# Gaussian Wannier functions: closed $U$ and $V$, and their scaling with the lattice pitch

## Conventions and result

Two neighbouring dots in a Si/SiGe quantum well, one orbital $w$ per dot, spin $\sigma$:

$$H=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+\text{h.c.}\right)+U\sum_i n_{i\uparrow}n_{i\downarrow}+V\,n_1n_2 .$$

- Orbital in $d$ dimensions: $w(\mathbf r)=(\pi l^2)^{-d/4}e^{-r^2/2l^2}$, density $n=w^2=(\pi l^2)^{-d/2}e^{-r^2/l^2}$.
- Coulomb strength in SI units: $K=e^2/(4\pi\varepsilon_0\varepsilon)$. In Gaussian units $K=e^2/\varepsilon$.
- Interaction at centre distance $R$:
$$V(R)=K\int d^dr\,d^dr'\,\frac{n(\mathbf r)\,n(\mathbf r'-\mathbf R)}{|\mathbf r-\mathbf r'|},\qquad U=V(0).$$

**Interactions.**

$$U_{3D}=\sqrt{\frac2\pi}\,\frac Kl,\qquad V_{3D}(R)=\frac KR\,\operatorname{erf}\frac{R}{\sqrt2\,l},$$
$$U_{2D}=\sqrt{\frac\pi2}\,\frac Kl,\qquad V_{2D}(R)=U_{2D}\,e^{-\zeta}I_0(\zeta),\quad \zeta=\frac{R^2}{4l^2}.$$

**Scaling.** Take a periodic potential $W_0f(\mathbf r/a)$ with pitch $a$ (for a moiré, the period $a_M$) and a smooth shape $f$ that does not change with $a$ and has one minimum per cell, isotropic and quadratic. At fixed depth $W_0$, mass $m$ and $\varepsilon$, for large $a$:

$$l\propto a^{1/2},\qquad U\propto a^{-1/2},\qquad t\ \text{falls exponentially in } a .$$

The worked potential, with the dots at two adjacent minima on the $x$ axis, is

$$W(x,y)=W_0\left[\sin^2\frac{\pi x}{a}+\sin^2\frac{\pi y}{a}\right].$$

Abbreviations: $p_0=\sqrt{2mW_0}$, $E_R=\pi^2\hbar^2/(2ma^2)$, $v=W_0/E_R$. Hence $\sqrt v=p_0a/(\pi\hbar)$, which is linear in $a$.

## Route 1: real space

### Reduction to the relative coordinate

Each Cartesian component of each electron has variance $l^2/2$. The two densities are independent, so the separation $\mathbf s$ is Gaussian with mean of length $R$ and variance $l^2$ per component:

$$P(\mathbf s)=(2\pi l^2)^{-d/2}e^{-|\mathbf s-\mathbf R|^2/2l^2},\qquad V(R)=K\int d^ds\,\frac{P(\mathbf s)}{s}.$$

### Three dimensions

With $\mu$ the cosine of the angle between $\mathbf s$ and $\mathbf R$,

$$\int_{-1}^1d\mu\,e^{sR\mu/l^2}=\frac{l^2}{sR}\left(e^{sR/l^2}-e^{-sR/l^2}\right).$$

The factor $1/s$ cancels against the measure:

$$V_{3D}=\frac{K}{(2\pi l^2)^{3/2}}\,\frac{2\pi l^2}{R}\int_0^\infty ds\left[e^{-(s-R)^2/2l^2}-e^{-(s+R)^2/2l^2}\right].$$

Shift the variable in each term. The tails beyond $R$ cancel, and what remains is

$$\int_{-R}^{R}du\,e^{-u^2/2l^2}=\sqrt{2\pi}\,l\,\operatorname{erf}\frac{R}{\sqrt2\,l}.$$

This gives $V_{3D}=K\operatorname{erf}(R/\sqrt2l)/R$. As $R\to0$, $\operatorname{erf}x\to2x/\sqrt\pi$, so $U_{3D}=\sqrt{2/\pi}\,K/l$.

### Two dimensions

The measure $s\,ds\,d\varphi$ cancels $1/s$. Join the half-lines at $\varphi$ and $\varphi+\pi$ into one full line:

$$V_{2D}=\frac{K}{2\pi l^2}\int_0^\pi d\varphi\int_{-\infty}^{\infty}ds\,e^{-(s^2-2sR\cos\varphi+R^2)/2l^2}.$$

Completing the square leaves $R^2\sin^2\varphi$ in the exponent:

$$V_{2D}=\frac{K}{\sqrt{2\pi}\,l}\int_0^\pi d\varphi\,e^{-R^2\sin^2\varphi/2l^2}.$$

Insert $\sin^2\varphi=(1-\cos2\varphi)/2$ and $\int_0^\pi d\varphi\,e^{\zeta\cos2\varphi}=\pi I_0(\zeta)$:

$$V_{2D}=\sqrt{\frac\pi2}\,\frac Kl\,e^{-\zeta}I_0(\zeta).$$

At $R=0$, $I_0=1$ and $U_{2D}=\sqrt{\pi/2}\,K/l$. At equal $l$, $U_{2D}/U_{3D}=\pi/2$.

### Width from the curvature

Near an isotropic minimum let $f(\boldsymbol\rho)\simeq\kappa\rho^2/2$. The spring constant is $\kappa W_0/a^2$, so

$$\omega=\frac1a\sqrt{\frac{\kappa W_0}{m}},\qquad l^2=\frac{\hbar}{m\omega}=\frac{\hbar a}{\sqrt{\kappa mW_0}} .$$

Thus $l\propto a^{1/2}$ and $U\propto a^{-1/2}$. For the worked potential $\kappa=2\pi^2$:

$$l^2=\frac{\hbar a}{\pi p_0}=\frac{a^2}{\pi^2\sqrt v}.$$

### Hopping from two Gaussians

Let $\phi_0,\phi_1$ be the Gaussians at $x=0$ and $x=a$. The $y$ factor is common and drops out of the splitting. Their product is

$$\phi_0\phi_1=S\times(\text{normalised Gaussian at }a/2\text{, variance }l^2/2),\qquad S=e^{-a^2/4l^2}.$$

With $q=\pi^2l^2/a^2$, the matrix elements of the $x$ Hamiltonian are

$$H_{00}=\frac{\hbar^2}{4ml^2}+\frac{W_0}{2}(1-e^{-q}),$$
$$H_{01}=S\left[\frac{\hbar^2}{4ml^2}-\frac{\hbar^2a^2}{8ml^4}+\frac{W_0}{2}(1+e^{-q})\right].$$

The even and odd states have energies $(H_{00}\pm H_{01})/(1\pm S)$. Half their splitting is

$$t_G=\frac{SH_{00}-H_{01}}{1-S^2}=\frac{S}{1-S^2}\left[\frac{\hbar^2a^2}{8ml^4}-W_0e^{-q}\right].$$

The harmonic $l$ turns the first term into $\pi^2W_0/4$:

$$t_G=W_0\,\frac{S}{1-S^2}\left[\frac{\pi^2}{4}-e^{-q}\right],\qquad S=\exp\left(-\frac{\pi p_0a}{4\hbar}\right).$$

The bracket lies between $\pi^2/4-1$ and $\pi^2/4$. Hence $t_G>0$, and it falls exponentially in $a$.

## Route 2: momentum space

### Interactions from form factors

Convention: $\tilde n(\mathbf k)=\int d^dr\,n\,e^{-i\mathbf k\cdot\mathbf r}$, with $(2\pi)^{-d}$ in the inverse. The orbital density gives $\tilde n=e^{-k^2l^2/4}$. The transform of $K/r$ is $4\pi K/k^2$ in 3D and $2\pi K/k$ in 2D. By the convolution theorem,

$$V(R)=\int\frac{d^dk}{(2\pi)^d}\,\tilde v(k)\,e^{-k^2l^2/2}\,e^{i\mathbf k\cdot\mathbf R}.$$

**3D.** The angular average of the phase is $\sin(kR)/(kR)$:

$$V_{3D}=\frac{2K}{\pi R}\,J(R),\qquad J(R)=\int_0^\infty dk\,\frac{\sin kR}{k}\,e^{-k^2l^2/2}.$$

Differentiate: $J'(R)=\sqrt{\pi/2}\,e^{-R^2/2l^2}/l$, with $J(0)=0$. Integration gives $J=\frac\pi2\operatorname{erf}(R/\sqrt2l)$ and the stated $V_{3D}$. At $R=0$,

$$U_{3D}=\frac{2K}\pi\int_0^\infty dk\,e^{-k^2l^2/2}=\sqrt{\frac2\pi}\,\frac Kl.$$

**2D.** The angular average is $J_0(kR)=\frac1\pi\int_0^\pi d\varphi\cos(kR\sin\varphi)$. The $k$ integral comes first:

$$V_{2D}=K\int_0^\infty dk\,J_0(kR)e^{-k^2l^2/2}=\sqrt{\frac\pi2}\,\frac Kl\,\frac1\pi\int_0^\pi d\varphi\,e^{-R^2\sin^2\varphi/2l^2}.$$

The angular integral divided by $\pi$ is $e^{-\zeta}I_0(\zeta)$. At $R=0$ it is 1, which gives $U_{2D}$.

### Width from the energy minimum

The momentum distribution $|\tilde w|^2\propto e^{-k^2l^2}$ has $\langle k_x^2\rangle=1/(2l^2)$. The potential couples to $\tilde n$ at the reciprocal vector $2\pi/a$, where $\tilde n=e^{-q}$. The energy per direction, with the full sine potential, is

$$\frac{E(q)}{E_R}=\frac1{2q}+\frac v2\left(1-e^{-q}\right),\qquad q=\frac{\pi^2l^2}{a^2}.$$

Stationarity reads $q\,e^{-q/2}=v^{-1/2}$. For $\sqrt v>e/2$ (here $e$ is Euler's number) the principal Lambert branch gives

$$q=-2\,W_L\left(-\frac{1}{2\sqrt v}\right).$$

There $q<2$ and $E''/E_R=(2-q)/(2q^3)>0$: a local minimum. As $v\to\infty$, $q\sqrt v=e^{q/2}\to1$, so

$$l^2\to\frac{a^2}{\pi^2\sqrt v}=\frac{\hbar a}{\pi p_0}.$$

This is $l\propto a^{1/2}$ again, with the same prefactor. At finite $v$ the factor $e^{q/2}>1$ makes this width larger than the harmonic one.

### Hopping from the Bloch band

With $z=\pi x/a$ the $x$ problem is a Mathieu equation:

$$-\psi''+v\sin^2z\,\psi=\epsilon\,\psi,\qquad \epsilon=E/E_R.$$

In plane waves $e^{i(2n+\nu)z}$ with integer $n$, its matrix has diagonal $(2n+\nu)^2+v/2$ and nearest off-diagonals $-v/4$. The lowest band runs from $\nu=0$ to $\nu=1$. A nearest-neighbour band $E_0-2t\cos k_xa$ has width $4t$, hence

$$t_B=\frac{E_R}{4}\left[\epsilon_0(\nu=1)-\epsilon_0(\nu=0)\right].$$

The large-$v$ theorem for Mathieu characteristic values gives the bracket as $\frac{16}{\sqrt\pi}v^{3/4}e^{-2\sqrt v}\,[1+O(v^{-1/2})]$. With $E_R=W_0/v$,

$$t_B\to t_M=\frac{4W_0}{\sqrt\pi}\,v^{-1/4}\exp\left(-\frac{2p_0a}{\pi\hbar}\right).$$

The exponent is the barrier action $\frac{p_0}{\hbar}\int_0^a\sin(\pi x/a)\,dx$.

**Other moiré shapes.** Put $\boldsymbol\rho=\mathbf r/a$ and $\lambda=a\sqrt{mW_0}/\hbar$. Then

$$\frac H{W_0}=-\frac1{2\lambda^2}\nabla_\rho^2+f(\boldsymbol\rho).$$

Take $f\ge0$ smooth and periodic, with one nondegenerate zero per cell. Simon's theorem on the ground-band width $B$ states

$$\lim_{\lambda\to\infty}\frac{\ln(B/W_0)}{\lambda}=-D,\qquad D=\min\int\sqrt{2f}\,|d\boldsymbol\rho|,$$

where the minimum runs over paths between distinct zeros. Since $\lambda\propto a$, the exponential law holds for this class. In a nearest-neighbour band $B\propto t$.

### Ratio of repulsion to hopping

Both $U_{2D}$ and $t_M$ carry $a^{-1/2}$, which cancels:

$$\frac{U_{2D}}{t_M}=\frac{\pi Kp_0}{4\sqrt2\,\hbar W_0}\exp\left(\frac{2p_0a}{\pi\hbar}\right).$$

A larger pitch lowers $U$ and still drives the model towards strong coupling.

## Numbers for the double-dot model

Inputs: $\varepsilon=$ 11.7 for Si (compiled value, Ioffe Institute, 300 K), used for well and barriers alike; assumed mass $m=$ 0.2 $m_e$; assumed depth $W_0=$ 5 meV; assumed pitch 60 nm, then doubled. Orbitals are two-dimensional, $R=a$, and $l$ is harmonic. The values are the model's.

| Quantity | First pitch | Doubled pitch |
|---|---|---|
| $a$ (nm) | 60 | 120 |
| $l$ (nm) | 10.9 | 15.4 |
| $U_{2D}$ (meV) | 14.2 | 10.0 |
| $V_{2D}(a)$ (meV) | 2.09 | 1.03 |
| $t_G$, two Gaussians (meV) | 0.00421 | 1.89 × 10⁻⁶ |
| $t_B$, band diagonalisation (meV) | 0.0111 | 1.77 × 10⁻⁵ |
| $t_M$, asymptotic (meV) | 0.0132 | 1.91 × 10⁻⁵ |

- Doubling $a$ divides $U$ by $\sqrt2$.
- At the first pitch the energy minimum gives $l=$ 12.0 nm and $U_{2D}=$ 12.9 meV.
- At both pitches $t_G<t_B$. The decay rates explain the trend: $\pi p_0/(4\hbar)$ for $t_G$ exceeds $2p_0/(\pi\hbar)$ for $t_M$, so $t_G/t_M\to0$ as $a\to\infty$. The Gaussian route gives the exponential form; the band route gives its rate.

The pitch $a$ is varied at fixed $W_0=$ 5 meV, $m=$ 0.2 $m_e$ and $\varepsilon=$ 11.7, with energies on a logarithmic scale and $t_B$ marked at the two tabulated pitches. $U_{2D}$ falls only slowly, while the hopping drops by orders of magnitude. The $t_B$ points lie close to the $t_M$ curve, and $t_G$ falls away below it as $a$ grows.

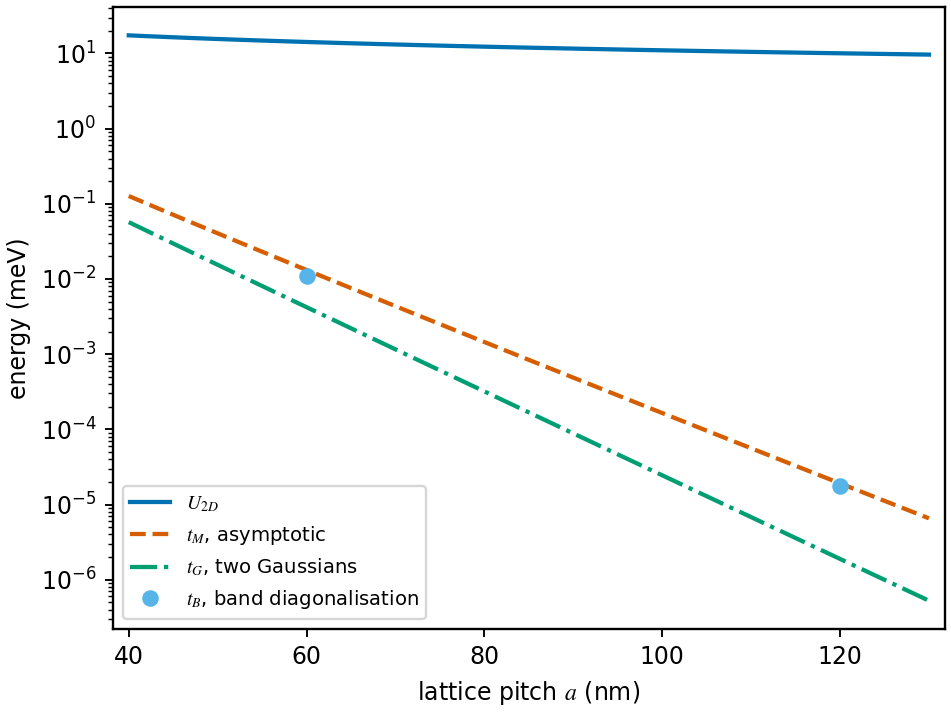

## What each route assumes

**Both routes**

- One envelope orbital per dot, with the valley state frozen; a parabolic isotropic mass; zero well thickness in the 2D formulas.
- A uniform $\varepsilon$ and an unscreened $1/r$ interaction. Gates would change $\tilde v(k)$.
- Gaussian densities in $U$ and $V$. Neighbouring Gaussians overlap by $S$, whereas Wannier functions are orthogonal. Symmetric orthogonalisation of the pair gives $w_0=\phi_0-\frac S2\phi_1+O(S^2)$; the closed formulas keep the term of order zero. At the first pitch $S=$ 4.83 × 10⁻⁴.
- Projection onto this orbital. With $a^*=\hbar^2/(mK)$ and harmonic $l$,
$$\frac{U_{2D}}{\hbar\omega}=\sqrt{\frac\pi2}\,\frac{l}{a^*}.$$
At the first pitch this ratio is 4.40. It exceeds 1, so the level spacing does not justify the projection for a doubly occupied dot. $U$ is then the bare matrix element of the model, and the ratio grows as $a^{1/2}$.

**Route 1**

- The width uses the quadratic term of $f$ at an isotropic minimum.
- The hopping uses the span of two Gaussians of harmonic width, so its decay rate inherits the Gaussian tail.

**Route 2**

- The width uses a Gaussian trial function in the full sine potential; the power law follows for $v\to\infty$.
- The hopping uses the periodic potential without a Gaussian ansatz. It assumes a nearest-neighbour band, and large $v$ for the closed formula.
- Applied to the double dot, it takes $t$ between adjacent minima from the periodic array.